Two-photon exchange on a static charge: the McKinley–Feshbach correction

1. The problem and the result

A lepton of mass m, energy E, momentum p and speed β = p/E is scattered through an angle θ by a point charge Ze fixed at the origin. We use units in which ħ and the speed of light are 1, and α = e²/(4π). The potential energy of the lepton is

V(r) = −a/r, with a = +Zα for an electron and a = −Zα for a positron. (1)

The positron is included by charge conjugation: it obeys the same Dirac equation with the opposite sign of the charge. The lepton couples to this field and to nothing else, so self-energy, vertex corrections, vacuum polarisation and the emission of photons lie outside the problem. We abbreviate

s = sin(θ/2), c = cos(θ/2), q = 2p s, η = a/β = aE/p, ξ = am/p. (2)

Here q is the momentum transfer, and η² − ξ² = a². We take 0 < θ < π and reach the backward direction by continuity.

The term of second order in V is the two-photon exchange amplitude of an infinitely heavy source. If ω is the energy carried by one of the photons, the propagator of such a source between its two vertices is 1/(ω + i0) in the box diagram and 1/(−ω + i0) in the crossed box. Their sum is −2πi δ(ω). Each photon therefore transfers momentum but no energy, as a static potential does.

Invariance under rotations and reflections leaves two independent scattering amplitudes: f₊, which preserves the helicity, and f₋, which reverses it. For an unpolarised beam, with the final spin summed over,

dσ/dΩ = |f₊|² + |f₋|². (3)

We shall show that the expansion in a at fixed β and θ is

dσ/dΩ = σ_M [1 + δ_F + O(a²)], σ_M = η²(1 − β²s²)/(4p²s⁴), (4)

δ_F = πaβ s(1 − s)/(1 − β²s²). (5)

The factor σ_M is the Mott cross section and δ_F is the McKinley–Feshbach correction. The first derivation evaluates the loop integral in momentum space for a screened potential. The second solves the Dirac equation in the unscreened potential and sums the partial waves.

2. First derivation: the second Born term

Propagator and first order

Replace V by −a exp(−λr)/r, whose Fourier transform is −4πa/(q² + λ²). The parameter λ acts as a photon mass and will be sent to zero. The initial and final momenta are the vectors p₁ and p₂, both of length p, and the intermediate momentum is the vector k.

The free Hamiltonian H₀(k) = γ⁰(γ·k + m) satisfies H₀² = k² + m². The propagator at the energy E is therefore

[E − H₀(k) + i0]⁻¹ = [E + H₀(k)]/(p² − k² + i0). (6)

It contains intermediate states of both signs of the energy. For E > m the denominator of the negative-energy part does not vanish, so (6) agrees with the Feynman prescription.

With spinors normalised to u†u = 1, the scattering amplitude is f = −(E/2π) u₂†Tu₁, where T = V + V(E − H₀ + i0)⁻¹V + … is taken between plane waves. Its first term is

f⁽¹⁾ = 2aE A/(q² + λ²), A = u₂†u₁. (7)

The second term will also need B = u₂†γ⁰u₁. In the Dirac representation a spinor of helicity h = ±1 has the upper components χ√[(E + m)/(2E)] and the lower components hχ√[(E − m)/(2E)], where χ is the two-component spinor with spin h/2 along the momentum. The overlap of the initial and final χ is c for equal helicities and s for opposite ones, up to a phase that is common to all orders and is dropped. Adding the upper and lower contributions for A and subtracting them for B gives

helicity preserved: A = c, B = (m/E)c;
helicity reversed: A = (m/E)s, B = s. (8)

For λ → 0 the first-order amplitudes are thus

f₊⁽¹⁾ = ηc/(2p s²), f₋⁽¹⁾ = ξ/(2p s). (9)

Since c² + (m/E)²s² = 1 − β²s², the sum of their squares is σ_M.

Reduction of the second order to two integrals

Define the denominators

D₀ = k² − p² − i0, D₁ = (k − p₁)² + λ², D₂ = (k − p₂)² + λ².

Two factors of the potential, the propagator (6) and the measure d³k/(2π)³ give

f⁽²⁾ = (a²E/π²) ∫d³k u₂†[E + H₀(k)]u₁/(D₀D₁D₂). (10)

The numerator is linear in k, so a scalar and a vector integral are needed. The vector integral lies in the scattering plane and is symmetric under the exchange of p₁ and p₂. It therefore points along p̄ = (p₁ + p₂)/2, a vector of length pc, and we may write

∫d³k 1/(D₀D₁D₂) = I, ∫d³k k/(D₀D₁D₂) = J p̄. (11)

Now γ⁰γ·p̄ = ½[H₀(p₁) + H₀(p₂)] − γ⁰m, and the spinors are eigenvectors of H₀(p₁) and H₀(p₂) with the eigenvalue E. Hence u₂†γ⁰γ·p̄ u₁ = EA − mB. The integral in (10) equals (EA + mB)I + (EA − mB)J, which we arrange as

f⁽²⁾ = (a²E/π²)[2EA I + (EA − mB)(J − I)]. (12)

The first term has the spin structure of the first-order amplitude. By (8), the factor EA − mB in the second term is cp²/E when the helicity is preserved and zero when it is reversed.

The scalar integral

For a vector K and a number Λ > 0 consider

L(|K|, Λ) = ∫d³k 1/(D₀[(k − K)² + Λ²]).

The two factors are the Fourier transforms of exp(ipr)/(4πr) and, apart from the shift by K, of exp(−Λr)/(4πr). Parseval's theorem and the integration over directions give

L = 2π² ∫₀^∞ dr exp[(ip − Λ)r] sin(|K|r)/(|K|r)
  = (iπ²/|K|) ln[(p + |K| + iΛ)/(p − |K| + iΛ)], (13)

with the principal branch of the logarithm. Differentiation with respect to Λ² squares the second denominator:

∫d³k 1/(D₀[(k − K)² + Λ²]²) = −(1/2Λ) ∂L/∂Λ = π²/(Λ[K² + (Λ − ip)²]).

A Feynman parameter y brings I to this form, because

1/(D₁D₂) = ∫₀¹ dy 1/[(k − K)² + Λ²]²,

K = yp₁ + (1 − y)p₂, Λ² = λ² + y(1 − y)q².

These values satisfy K² + Λ² = p² + λ², so that

I = π² ∫₀¹ dy 1/[Λ(λ² − 2ipΛ)]. (14)

The real part of (14) is positive and is bounded by

Re I = π²λ² ∫₀¹ dy 1/[Λ(λ⁴ + 4p²Λ²)] ≤ (π²λ²/4p²) ∫₀¹ dy/Λ³ = π²λ/[p²(q² + 4λ²)].

It vanishes with λ at any fixed q > 0. The imaginary part is 2π²p ∫₀¹ dy/(λ⁴ + 4p²Λ²). Since Λ ≥ λ, dropping λ⁴ changes it by a fraction of at most λ²/(4p²). The remaining integral is

∫₀¹ dy/Λ² = 4 arsinh(q/2λ)/[q√(q² + 4λ²)],

which approaches (4/q²) ln(q/λ). Up to terms that vanish with λ,

I = [2π²i/(pq²)] ln(q/λ). (15)

The scalar integral diverges logarithmically, and in the limit it is purely imaginary.

The vector integral

Take the scalar product of the vector integral in (11) with 4p̄ and use

4k·p̄ = 2D₀ + 4p² + 2λ² − D₁ − D₂.

Each D in the numerator cancels one denominator. Cancelling D₁ or D₂ leaves L(p, λ), and cancelling D₀ leaves X = ∫d³k 1/(D₁D₂). The left side is 4p²c²J. Subtracting 4p²c²I from both sides, with 4p²s² = q², gives

4p²c²(J − I) = 2X + (q² + 2λ²)I − 2L(p, λ). (16)

The same Feynman parameter gives X = π² ∫₀¹ dy/Λ, which is finite at λ = 0. In L(p, λ) the argument of the logarithm is (2p + iλ)/(iλ), whose phase tends to −π/2. Therefore

X → π³/q, L(p, λ) → π³/(2p) + (iπ²/p) ln(2p/λ). (17)

Insert (15) and (17) into (16). The two logarithms combine into ln(q/2p) = ln s, so λ cancels. The real terms are 2π³/q − π³/p = (π³/p)(1 − s)/s. Thus

J − I = π²Y/(4p³c²), Y = π(1 − s)/s + 2i ln s. (18)

The cross section

Equations (12), (15) and (18) give the amplitudes through second order:

f₊ = [ηc/(2p s²)][1 + 2iη ln(q/λ)] + a²Y/(4pc),
f₋ = [ξ/(2p s)][1 + 2iη ln(q/λ)]. (19)

The infrared divergence is the first-order term of a phase factor exp[2iη ln(q/λ)] common to both amplitudes. The first-order amplitudes are real, so neither this term nor the imaginary part of Y contributes to (3) at order a³. The contribution of that order is

2f₊⁽¹⁾a² Re Y/(4pc) = πηa²(1 − s)/(4p²s³). (20)

Dividing by σ_M and using a²/η = aβ gives πaβ s(1 − s)/(1 − β²s²), which is (5).

3. Second derivation: Dirac–Coulomb partial waves

The radial equations

We return to the unscreened potential (1) and assume |a| < 1. A state of total angular momentum j is labelled by κ = ±n, where n = j + ½ = 1, 2, 3, …. The orbital angular momentum of its upper components is l = n for κ = n and l = n − 1 for κ = −n. Write the upper components as GΩ(κ)/r and the lower ones as iFΩ(−κ)/r, with Ω the spinor spherical harmonics. The Dirac equation becomes

dG/dr = −κG/r + (E + m + a/r)F,
dF/dr = κF/r − (E − m + a/r)G. (21)

Outgoing and incoming waves are separated by the substitution

G = √(E + m) (w₊ + w₋), F = i√(E − m) (w₊ − w₋).

The sum and the difference of the resulting equations are

r dw₊/dr − i(pr + η)w₊ = −(κ − iξ)w₋,
r dw₋/dr + i(pr + η)w₋ = −(κ + iξ)w₊. (22)

A solution that behaves as r^ν at the origin requires ν² + η² = κ² + ξ², that is ν² = n² − a². As the boundary condition at the point charge we take the positive root,

ν = √(n² − a²).

Kummer's function Φ(b, g; z), the confluent hypergeometric function equal to 1 at z = 0, obeys the relations

(b + z d/dz)Φ(b, g; z) = bΦ(b + 1, g; z),
(g − b − 1 − z + z d/dz)Φ(b + 1, g; z) = (g − b − 1)Φ(b, g; z).

Choose b = ν + iη, g = 2ν + 1 and z = 2ipr, so that g − b − 1 = ν − iη. Once the factor r^ν exp(−ipr) is taken out of w₊ and w₋, the operators on the left of (22) are those of these two relations. The solution is therefore

w₊ = −(κ − iξ) r^ν exp(−ipr) Φ(b + 1, g; z),
w₋ = (ν − iη) r^ν exp(−ipr) Φ(b, g; z). (23)

The phase shifts

For large |z| the leading terms of Kummer's function are

Φ(b, g; z) ≈ Γ(g)[exp(z) z^(b−g)/Γ(b) + (−z)^(−b)/Γ(g − b)],

where z has the phase π/2 and −z the phase −π/2. In w₊ the first term gives a wave of constant modulus and the second falls off as 1/r. In w₋ the roles are reversed. With ρ = pr + η ln(2pr), the ratio of the outgoing to the incoming wave tends to

w₊/w₋ → −(κ − iξ) exp(−iπν) [Γ(ν − iη)/Γ(ν + 1 + iη)] exp(2iρ). (24)

The phase shift δ(κ) is defined by G ∝ sin[ρ − lπ/2 + δ(κ)] at large r. The logarithm in ρ is the same for all partial waves, so it gives the scattered wave an overall phase. In terms of S(κ) = exp[2iδ(κ)] the ratio (24) must equal −(−1)^l S(κ) exp(2iρ). Inserting the value of l for each sign of κ gives

S(±n) = (n ∓ iξ)Cₙ, Cₙ = exp[iπ(n − ν)] Γ(ν − iη)/Γ(ν + 1 + iη). (25)

For a = 0 this reduces to Cₙ = 1/n and S = 1.

The helicity states of given j are the sum and the difference of the two parity eigenstates κ = ±n, divided by √2. The helicity-preserving element of the S matrix is therefore ½[S(−n) + S(n)], and the helicity-reversing one is ½[S(−n) − S(n)]. The partial-wave expansion of the helicity amplitudes, with its weight 2j + 1 = 2n, reads

f₊ = (1/2ip) Σₙ n[S(−n) + S(n) − 2] [½(Pₙ₋₁ + Pₙ)/c],
f₋ = (1/2ip) Σₙ n[S(−n) − S(n)] [½(Pₙ₋₁ − Pₙ)/s]. (26)

The sums start at n = 1, and the Legendre polynomials have the argument cos θ. The last factor in each line is the Wigner rotation function of angular momentum j between equal or opposite helicities; for n = 1 the two factors are c and s.

We define these series by Abel summation: the nth term is multiplied by vⁿ, and v tends to 1 from below after the sum has been taken. The term −2 then produces a multiple of Σₗ(2l + 1)Pₗ, which vanishes for θ ≠ 0. With (25),

f₊ = [1/(2ipc)] Σₙ n²Cₙ(Pₙ₋₁ + Pₙ),
f₋ = [ξ/(2p s)] Σₙ nCₙ(Pₙ₋₁ − Pₙ). (27)

The part with ν replaced by n

Split Cₙ = Cₙ⁰ + ΔCₙ, where Cₙ⁰ = Γ(n − iη)/Γ(n + 1 + iη). The series formed with Cₙ⁰ can be summed without expanding in η. Put Uₗ = Γ(l − iη)/Γ(l + 2 + iη), so that Cₗ⁰ = (l + 1 + iη)Uₗ and Cₗ₊₁⁰ = (l − iη)Uₗ. The coefficients of Pₗ in the two sums of (27) are then

(l + 1)²Cₗ₊₁⁰ + l²Cₗ⁰ = (2l + 1)[l(l + 1) − iη]Uₗ,
(l + 1)Cₗ₊₁⁰ − lCₗ⁰ = −iη(2l + 1)Uₗ. (28)

Both sums follow from the single function W = Σₗ(2l + 1)UₗPₗ, with l starting at 0. To find it, let t = s², so that cos θ = 1 − 2t. Rodrigues' formula, l integrations by parts and Euler's beta integral give, for Re μ > −1,

∫₀¹ dt t^μ Pₗ(1 − 2t) = Γ(μ + 1)Γ(l − μ)/[Γ(−μ)Γ(l + μ + 2)].

For μ = iη the right side is Uₗ Γ(1 + iη)/Γ(−iη). Thus W is a multiple of the Legendre series of t^(iη):

W = (i/η) exp(iφ), exp(iφ) = s^(2iη) Γ(1 − iη)/Γ(1 + iη), (29)

with φ real. By the second line of (28), the helicity-reversing sum is −iηW = exp(iφ).

In the first line of (28) the factor l(l + 1) is produced by the Legendre operator −(d/dt) t(1 − t)(d/dt) acting on Pₗ. Acting on t^(iη), this operator multiplies it by η²(1 − t)/t + iη. The helicity-preserving sum is therefore η²(c²/s²)W = iη(c²/s²) exp(iφ). The amplitudes formed with Cₙ⁰ are

f₊⁰ = [ηc/(2p s²)] exp(iφ), f₋⁰ = [ξ/(2p s)] exp(iφ). (30)

They give |f₊⁰|² + |f₋⁰|² = σ_M for every η. Any departure from the Mott cross section must come from the difference between ν and n.

The correction from ν ≠ n

The difference is ν − n = −a²/(2n) + O(a⁴). It is already of second order, so at this order η may be set to zero in its coefficient. Then Cₙ becomes exp[iπ(n − ν)]/ν, whose derivative with respect to ν at ν = n is −(iπ + 1/n)/n. Hence

ΔCₙ = [a²/(2n²)](iπ + 1/n) + O(a³). (31)

The series for f₋ carries the prefactor ξ, which is of order a, so its correction begins at order a³. The correction to f₊ is

Δf₊ = [a²/(4ipc)] Σₙ (iπ + 1/n)(Pₙ₋₁ + Pₙ).

The generating function Σₗ v^l Pₗ = 1/R, with R = √(1 − 2v cos θ + v²), gives

Σₙ vⁿ(Pₙ₋₁ + Pₙ) = (1 + v)/R − 1.

At v = 1 we have R/2 = s, which settles the sum without the factor 1/n. The sum with that factor is obtained by dividing by v and integrating from 0 to 1. The integrand splits into 1/R and (1/R − 1)/v, with the antiderivatives ln(R + v − cos θ) and −ln(R + 1 − v cos θ). They contribute ln[(1 + s)/s] and −ln[s(1 + s)]. Thus

Σₙ(Pₙ₋₁ + Pₙ) = (1 − s)/s, Σₙ(Pₙ₋₁ + Pₙ)/n = −2 ln s, (32)

and

Δf₊ = [a²/(4pc)][π(1 − s)/s + 2i ln s] + O(a³). (33)

The phase φ is of order a, so exp(iφ) may be replaced by 1 in the interference of (30) with (33). Relative to σ_M this interference is

2f₊⁰ Re Δf₊/σ_M = [πηa²(1 − s)/(4p²s³)] · 4p²s⁴/[η²(1 − β²s²)]
  = πaβ s(1 − s)/(1 − β²s²), (34)

which is again (5).

4. What each route assumes

Both routes use the premises of Section 1: a static point source without recoil or magnetic moment, a lepton that obeys the Dirac equation in its field and has no other coupling, an unpolarised beam, and a scattering angle different from zero. Both expand in a at fixed β and θ. The quantities treated as small are therefore |a| and |η| = |a|/β, so the range of the expansion is Zα ≪ β.

The first route assumes the Born series for a screened potential, built on plane waves. It imposes no boundary condition at the origin. By (19), the expansion at fixed λ treats η ln(q/λ) as small, and this quantity grows without bound as λ → 0. The order of the operations is therefore part of the premise: the cross section is expanded in a first, and λ is sent to zero in each coefficient afterwards, at fixed q > 0. The calculation proves that the coefficient of a³ has a finite limit. That this limit belongs to the unscreened potential is an assumption within this route.

The second route uses no screening. It needs spherical symmetry, the condition |a| < 1 that makes ν real for every n, and the choice of the solution r^ν with positive ν at the origin. It defines the amplitude through waves that carry the Coulomb logarithm η ln(2pr). It assumes that the partial-wave series is to be read as an Abel sum for θ ≠ 0 and that the part containing ΔCₙ may be expanded in a term by term. Up to (30) it makes no expansion in the coupling, so (27) also defines the higher orders.

The two routes agree in the amplitudes as well as in the cross section. The bracket in (33) is the function Y of (18), in its real and its imaginary part. The common phase is 2η ln s + 2η ln(2p/λ) in (19) and 2η ln s + 2 arg Γ(1 − iη) in (30). These differ by a constant that is independent of angle and helicity and drops out of (3). The screened Born series and the unscreened partial waves thus describe the same scattering through second order in the amplitude.

The comparison also identifies the origin of δ_F. The real part of Y comes from X and Re L in the first route, and from the factor exp[iπ(n − ν)] in the second. That factor depends on a² and is the same for both signs of the charge, whereas the first-order amplitude is odd in a. Their interference is odd in a. Since s(1 − s) > 0 for 0 < θ < π, the correction is positive for electrons and negative for positrons.

5. Angular dependence and the massless limit

For β < 1 the correction (5) vanishes at θ = 0 and at θ = π. Its derivative with respect to s is proportional to (1 − s)² − (m/E)²s², which has one root between 0 and 1. The magnitude of δ_F is largest at this root, where

s = E/(E + m), δ_F = πap/[2(E + m)]. (35)

For a massless lepton β = 1, and the factor 1 − s cancels between numerator and denominator, leaving δ_F = πa s/(1 + s). To express this in the variables of scattering from a target of mass M initially at rest, let Q² be minus the square of the four-momentum transfer and define

τ = Q²/(4M²), ε = 1/[1 + 2(1 + τ) tan²(θ/2)],

with θ the laboratory angle. The static source corresponds to τ → 0 at fixed ε. In that limit (1 − ε)/(1 + ε) = tan²(θ/2)/[1 + tan²(θ/2)] = s², and therefore

δ_F = πa x/(1 + x), x = √[(1 − ε)/(1 + ε)]. (36)

The limit Q² → 0 is meant here relative to the target mass, with the lepton mass set to zero first and the target treated as a point charge.

Expression (36) vanishes at ε = 1 and tends to πa/2 as ε → 0. The limits m → 0 and θ → π therefore do not commute. For m > 0 the amplitude f₋ stays finite in the backward direction while the interference (20) vanishes. For m = 0 the amplitude f₋ is absent, and σ_M vanishes in proportion to 1 − s, as the interference does.

The angle θ runs from the forward to the backward direction in the plot, which shows (5) for electrons of kinetic energy 0.1, 1 and 10 MeV on a point charge with Z = 13, together with the massless form (36). As the energy rises, the maximum grows and moves to larger angles, and δ_F follows the massless curve over a wider range. Every curve with m > 0 still falls to zero at θ = π, where the massless one reaches πa/2 = 0.149.

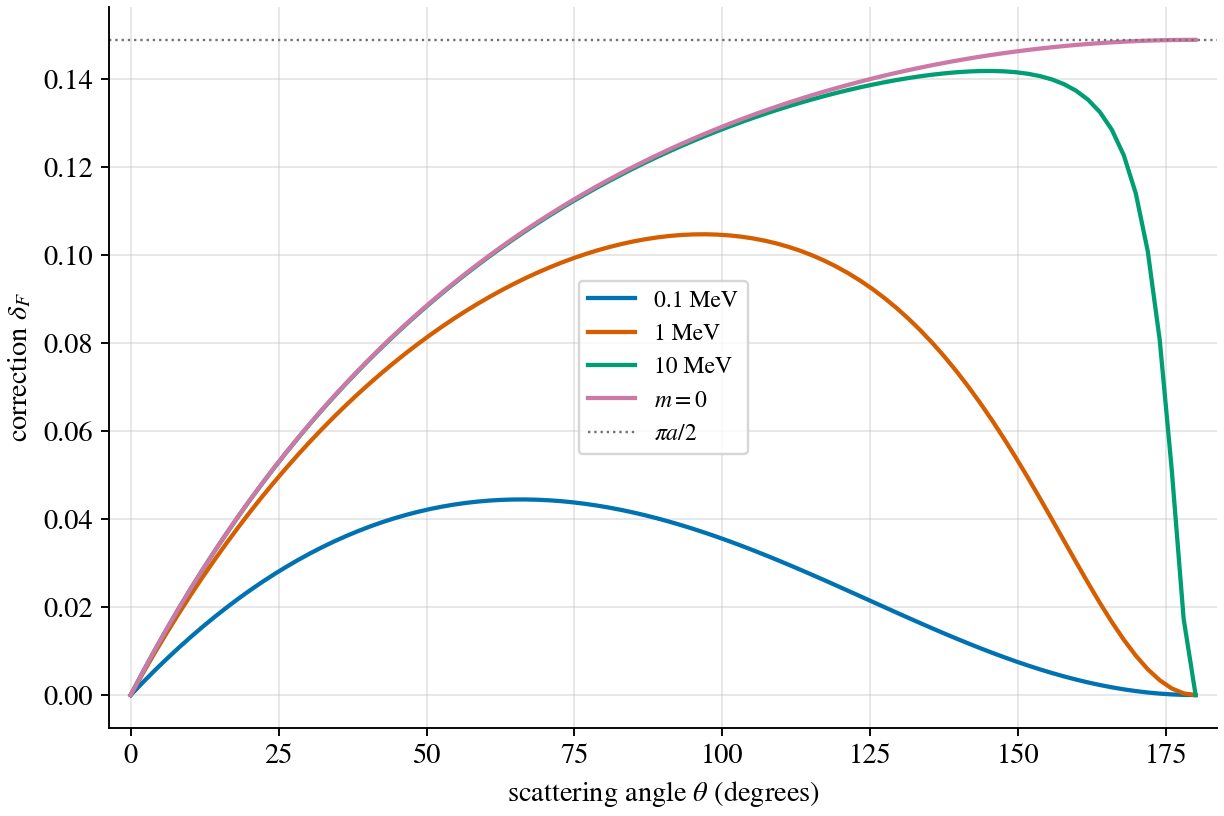

6. Example: electrons on aluminium

Take electrons of kinetic energy 1 MeV scattered through 120° by an aluminium nucleus, modelled as a bare static point charge with Z = 13. Then E = 1.511 MeV, the momentum is 1.422 MeV and β = 0.9411. The expansion parameters are a = 0.0949 and η = 0.101.

With s = 0.8660, the Rutherford factor η²/(4p²s⁴) is 87.0 fm²/sr and the spin factor 1 − β²s² is 0.336. Their product is σ_M = 29.2 fm²/sr. Equation (5) gives

δ_F = 0.0969.

Through this order the cross section is 32.0 fm²/sr for electrons and 26.4 fm²/sr for positrons of the same energy. By (35), the correction for electrons at this energy reaches its largest value, 0.105, at θ = 96.7°.

Numerical summation of (27) at 120°, with Cₙ left unexpanded and the nth term multiplied by the smooth cutoff ½ erfc[(n − 12.5)/3.4], gives a ratio of the cross section to σ_M of 1.122 for electrons and 0.923 for positrons. The corresponding values of 1 + δ_F are 1.097 and 0.903. The differences are the terms of order a² and higher in the bracket of (4) for this point charge.